The graph shows how far circularly polarized light splits the two levels at the centre of a massless, two-dimensional Dirac cone. They come from an exact solution for the cone centre in a model of one electron in a steady, uniform rotating field, with cone velocity $v=10^6$ m/s.

Both axes are logarithmic. The horizontal one gives the photon energy $\hbar\omega$ from 40 to 500 meV, the vertical one the splitting $\Delta$ from 5 to 300 meV. Three thick solid curves fall from upper left to lower right, one for each field strength $E_0$:

- **Dark red, 3 MV/m:** starts on the left edge a little below 70 meV and reaches the bottom near a photon energy of 115 meV.
- **Yellow, 10 MV/m:** starts almost in the top left corner and reaches the bottom near 260 meV.
- **Light blue, 30 MV/m:** enters through the top near 100 meV and leaves through the right edge at about 6 meV.

Each curve is flatter at its upper end and steepens on the way down.

Two parallel straight lines rise to the right across these curves. The upper one, black and dash-dotted, marks $\Delta=\hbar\omega$ and is labelled "zone edge". The lower one, grey and dashed, marks $\Delta=\hbar\omega/5$. A thin dotted horizontal line runs at 30 meV. On it sit a black dot, A, where it meets the dark red curve near 59 meV, and a black square, B, where it meets the light blue curve just left of the 300 meV tick. The yellow curve crosses the dotted line between them, slightly to the left of the place where the dotted and dashed lines meet.

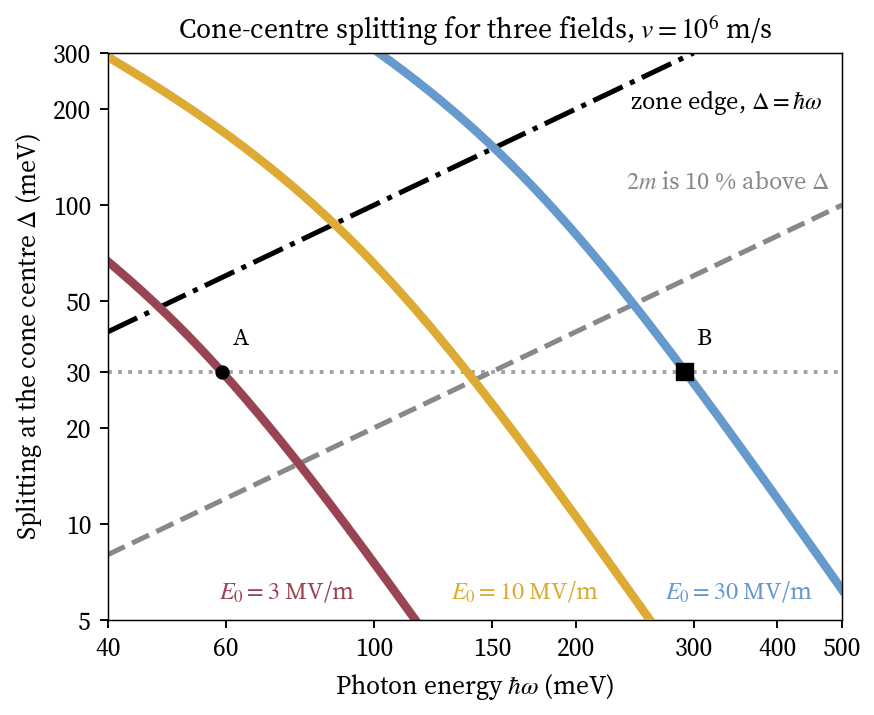

Suppose you want a splitting of 30 meV. Every point on the dotted line provides it, so the choice depends on what else you need.

**If the light source is weak, go left.** A needs a tenth of the field of B, and therefore a hundredth of the intensity. A low photon energy helps twice. At equal field strength, a slower rotation pushes the electron longer in one direction and shifts its momentum further. And a given shift splits the levels more, because the states that the light mixes are only one photon energy apart.

**If you want a weakly dressed state, go right.** Under the light, each level is a mixture of a main component at $\pm\Delta/2$ and a second one displaced by one photon energy. The share of the second is

$$\frac{\Delta/2}{\Delta+\hbar\omega}.$$

At A this is $15/89$, or 17 %; at B it is $15/321$, or 5 %. The share depends only on the ratio $\Delta/\hbar\omega$, so it is constant along each rising line: one quarter on the black line, one twelfth on the grey one.

The same ratio tells you how far to trust the simple weak-field formula $2m=2e^2v^2E_0^2/(\hbar\omega^3)$, where $e$ is the elementary charge. It exceeds the true $\Delta$ by the fraction $\Delta/(2\hbar\omega)$: about 25 % at A, but only 5 % at B.

**A compromise.** Let the displaced share be at most one twelfth, and use the smallest field that allows it. The setting is then the crossing of the dotted and dashed lines; the photon energy is read straight below it. The yellow curve passes just to the left, so 10 MV/m is not quite enough. The exact relation

$$\frac{evE_0}{\omega}=\tfrac12\sqrt{\Delta(\Delta+2\hbar\omega)}$$

gives about 11 MV/m for that photon energy.

Two conditions apply wherever you settle on the dotted line. The light must last well beyond $h/\Delta\approx 140$ fs, the time in which the two levels gain one full turn of relative phase. That is about two optical cycles at A and ten at B. The levels must also be broadened by less than 30 meV, or the splitting is blurred.

For other target splittings, move the horizontal line up or down, but stay below the black line if $\Delta$ is to be the spacing of the levels about zero quasienergy, the energy defined up to whole photons. And choose by this graph only for the cone centre: it shows where levels lie there, not which are occupied, so it doesn't promise an insulating material.